Mirror Chern number and Z₂ index of Kane–Mele graphene: limits and scaling

1. The invariant

Premises: independent spin-½ electrons, a bulk gap at the Fermi level, a mirror M, and time reversal T with T² = −1. Take a plane of the Brillouin zone that M fixes point by point and T maps to itself. There M commutes with H(k) and M² = −1, so the occupied states split into sectors M = ±i.

Conventions: A = i⟨u|∇ₖu⟩, Ω = ∂A_y/∂k_x − ∂A_x/∂k_y, and C = (1/2π)∫Ω d²k, summed over the occupied bands of a sector. The mirror Chern number is

n_M = [C(+i) − C(−i)]/2.

T is antiunitary and commutes with M. It sends sector +i at k to sector −i at −k and reverses Ω. Hence C(−i) = −C(+i) and n_M = C(+i).

Take a boundary with a trivial insulator that preserves M, T and the translations along it. The plane projects onto a line on which the sectors do not mix. By bulk–boundary correspondence, sector +i has N₊ forward and N₋ backward modes at the Fermi level, with |N₊ − N₋| = |n_M|. T gives each a counter-propagating partner in sector −i. The line thus carries N₊ + N₋ pairs, of which |n_M| are protected by the mirror.

The Z₂ index ν of the plane is the parity of the number of these Kramers pairs. Since N₊ + N₋ and N₊ − N₋ have the same parity,

ν = n_M mod 2.

2. The model

Take a half-filled honeycomb lattice with one p_z orbital per site. Pauli matrices s_j act on spin, σ_j on sublattice. The basal mirror z → −z fixes the whole two-dimensional zone. It acts as −is_z on spin and as −1 on p_z, so M = is_z: spin s = ±1 is sector ±i.

The lattice vectors are a₁ = a(1, 0) and a₂ = a(1/2, √3/2), and θ_j = k·a_j. With hopping t > 0, Kane–Mele coupling λ > 0 and sublattice potential Δ ≥ 0,

H_s = d·σ,  d_x + id_y = tf,  d_z = Δ + 2sλg,
f = 1 + exp(iθ₁) + exp(iθ₂),
g = sin θ₁ + sin(θ₂ − θ₁) − sin θ₂.

The energies are ±|d|. With n = d/|d|, the lower band has Ω = ½ n·(∂n/∂k_x × ∂n/∂k_y). So C is the degree of the map k → n, the signed count of preimages of the north pole.

The function f vanishes at two valleys τ = ±1, θ₁ = −θ₂ = 2πτ/3. There the Jacobian of (d_x, d_y) has sign τ, and d_z equals the mass

μ = Δ + sτm,  m = 3√3 λ.

Each valley with μ > 0 contributes τ:

C_s = [sgn(Δ + sm) − sgn(Δ − sm)]/2.

Therefore n_M = ν = 1 for Δ < m and n_M = ν = 0 for Δ > m, at any λ/t. Reversing λ exchanges the sectors: n_M changes sign and ν does not.

3. Dimensional analysis

The lattice model has two dimensionless parameters, λ/t and Δ/m. Expand about a valley, with wavevector q at angle φ to a₁:

t²|f|² = (ħvq)²[1 + τqa cos 3φ/(2√3) + …],  ħv = √3 ta/2,
2λg = τm[1 − q²a²/4 + …].

For qa ≪ 1, a constant rotation about σ_z in each valley gives the Dirac model

H = ħv(τq_xσ_x + q_yσ_y) + μσ_z.

Now t and a enter through ħv, and the unit of length is

ξ₀ = ħv/m = ta/(6λ).

At q = 1/ξ₀ the two corrections above have relative amplitudes √3 λ/t and 9(λ/t)².

Sections 5 to 8 use the Dirac model, with all energies small compared with t. With a strip width W and a Rashba coupling R added, each gap is m times a function of Δ/m, W/ξ₀ and R/m.

4. Coupling strength λ/t

Set Δ = 0 on the lattice and write r = |f|. Multiplying out gives

4g² = 27 − 18r² − r⁴ + 8 Re[f³ exp(−iθ₁ − iθ₂)].

The last term is at least −8r³. For r ≤ 1 this gives 4g² ≥ 27(1 − r²), so r² + 4g²/27 ≥ 1 throughout the zone. Then

|d|² = t²r² + m²(4g²/27) ≥ min(m², t²).

The value |d| = m is reached at the valleys, and |d| = t at θ₁ = θ₂ = π. The gap is

E_g = 2 min(m, t).

• Weak coupling: E_g = 6√3 λ, independent of t.
• Strong coupling: E_g = 2t, independent of λ.

Neither branch has corrections. The crossover is a kink at λ/t = 1/(3√3) = 0.192. The gap stays open there, so n_M does not change.

5. Sublattice potential Δ/m

The Dirac gap is 2|m − Δ|, with associated length ξ = ħv/|m − Δ|.

• Δ ≪ m: ξ = ξ₀(1 + Δ/m + …).
• Δ ≫ m: ξ = (ħv/Δ)(1 + m/Δ + …).
• Δ → m: ξ diverges with exponent 1, and n_M and ν jump together.

One valley has curvature

Ω = ½ τμ(ħv)²/[μ² + (ħvq)²]^(3/2).

Put x = ħvq/|μ|. A disc of radius q contributes τ sgn(μ) Φ(x) to C, where

Φ(x) = ½[1 − 1/√(1 + x²)].

• x ≪ 1: Φ = x²/4 − 3x⁴/16 + ….
• x ≫ 1: Φ = ½ − 1/(2x) + ….

Half the valley's weight lies inside x = √3. The two half-integers add for Δ < m and cancel for Δ > m, reproducing C_s.

6. One boundary

Take Δ = 0 for y < 0 and Δ = Δ₀ > m for y > 0. This wall preserves M and T. It runs along a₁, so k_x is conserved and the valleys stay separate.

For sτ = −1 the mass changes sign. Put q_y → −i∂/∂y. The spinor with σ_x = −1 gives a bound mode:

ψ ∝ exp[−∫₀^y μ(y′)dy′/(ħv)] (1, −1),  E = sħvq_x.

For sτ = +1, μ ≥ m everywhere. Then H² = (H − mσ_z)² + m² + 2m(μ − m) ≥ m², and no state enters the gap.

The wall carries one counter-propagating pair, as n_M = 1 requires. The decay lengths are ξ₀ inside and ħv/(Δ₀ − m) outside. Their sum is ξ₀(1 + m/Δ₀ + …) for Δ₀ ≫ m and diverges as Δ₀ → m.

7. Strip width W/ξ₀

Take Δ = 0 in a strip of width W and Δ = 2m outside. For sτ = −1, μ = −m inside and +m outside. Define w = W/ξ₀, ε = E/m with 0 < ε < 1, and κ = √(1 − ε²). At q_x = 0, with y in units of ξ₀,

dψ/dy = [(μ/m)σ_x + iεσ_y]ψ.

The solutions decaying toward y → −∞ and y → +∞ have spinors (1 + ε, κ) and (1 + ε, −κ). Joining them across the strip gives tanh κw = (1 − ε²)/(1 + ε²), that is

ε = exp(−κw),  or  w = −ln ε/√(1 − ε²).

Since σ_x anticommutes with the Hamiltonian at q_x = 0, the modes disperse as E = ±√[(ħvq_x)² + m²ε²]. Their gap is 2mε. The mirror allows it, because opposite walls carry opposite velocities within one sector.

• w ≫ 1: iterating from κ = 1 gives ε = exp(−w)[1 + (w/2)exp(−2w) + …].
• w ≪ 1: w = κ/2 + κ³/4 + … inverts to κ = 2w − 4w³ + …, so ε = 1 − 2w² + 6w⁴ − ….

Define the crossover by ε = ½. It lies at w = 2 ln 2/√3 = 0.800.

The gap of the strip modes falls smoothly from the bulk value 2m as the strip widens, first quadratically and then exponentially. The plot shows the full ε(w), for Δ = 0 inside and Δ = 2m outside, with the limits 1 − 2w² (cut off at zero) and exp(−w). The narrow-strip form fails well before the crossover, where the wide-strip form already gives 0.45 against the exact ½.

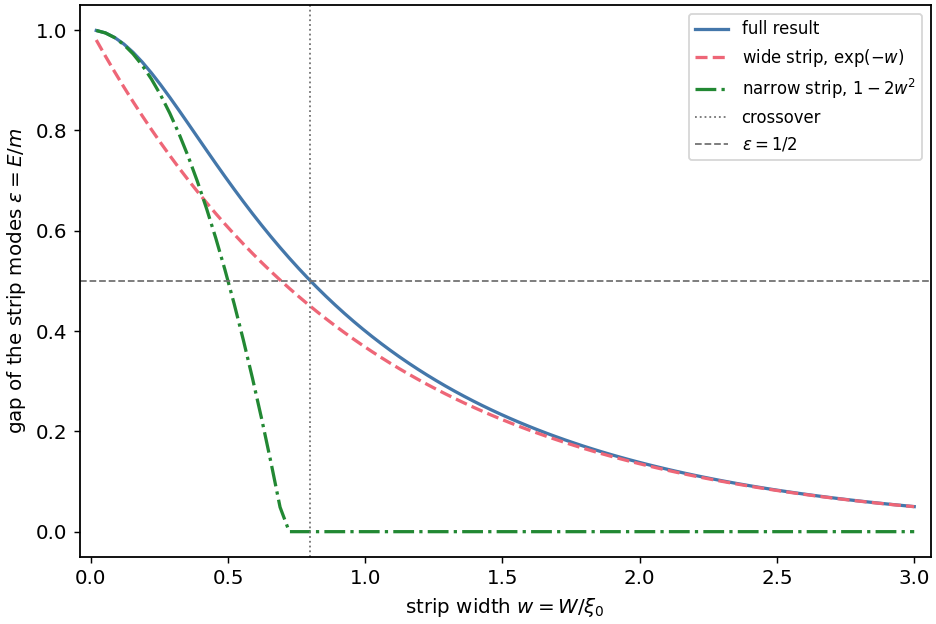

8. Mirror breaking R/m

At Δ = 0 add the Rashba term R(τσ_x s_y − σ_y s_x), with R > 0. It preserves T and anticommutes with M, so n_M is undefined. With p = ħvq and ρ = ±1, the four bands are

E = ρR ± √[p² + (m − ρR)²].

• R < m: the gap is 2(m − R), and ν = 1 by continuity.
• R > m: the middle bands touch at q = 0. For p ≪ R − m they are m + p²/[2(R + m)] and m − p²/[2(R − m)]. With no gap, ν is undefined too.

Thus n_M is lost at any nonzero R, while ν lasts up to R = m.

On a boundary where a single pair crosses at k_x = 0 or π/a, Kramers' theorem keeps the crossing. Let δk be the wavevector measured from that point and v_e the speed of the pair. Two copies of the model have n_M = 2 and ν = 0. With Pauli matrices η_j on the copy index, take

H_edge = ħv_e δk s_z + b s_yη_y.

The b term is even under T = is_y × (complex conjugation) and odd under M. It anticommutes with s_z and opens a gap 2|b|. So M protects the integer, and T alone protects its parity.

9. Numbers

Assume a graphene model with a = 0.25 nm, t = 3 eV, Δ = R = 0 and the three assumed couplings below. The results are the model's. The velocity is v = 9.87 × 10⁵ m/s.

For the strip of section 7, W₁ is the crossover width and W₂ the width at which ε = 0.01, namely W₂ = 4.61 ξ₀.

λ (meV) | E_g (meV) | ξ₀ (nm) | W₁ (nm) | W₂ (nm)
0.002 | 0.0208 | 62500 | 5.00 × 10⁴ | 2.88 × 10⁵
0.2 | 2.08 | 625 | 500 | 2880
20 | 208 | 6.25 | 5.00 | 28.8

All three couplings lie below the kink at λ = 577 meV. The correction amplitude √3 λ/t reaches 1.2 % in the last row. Either Δ or R alone closes the gap on reaching E_g/2.

Every row has n_M = ν = 1. The gap scales as λ and the lengths as 1/λ, with fixed product E_g ξ₀ = 2ħv = 1.30 eV nm.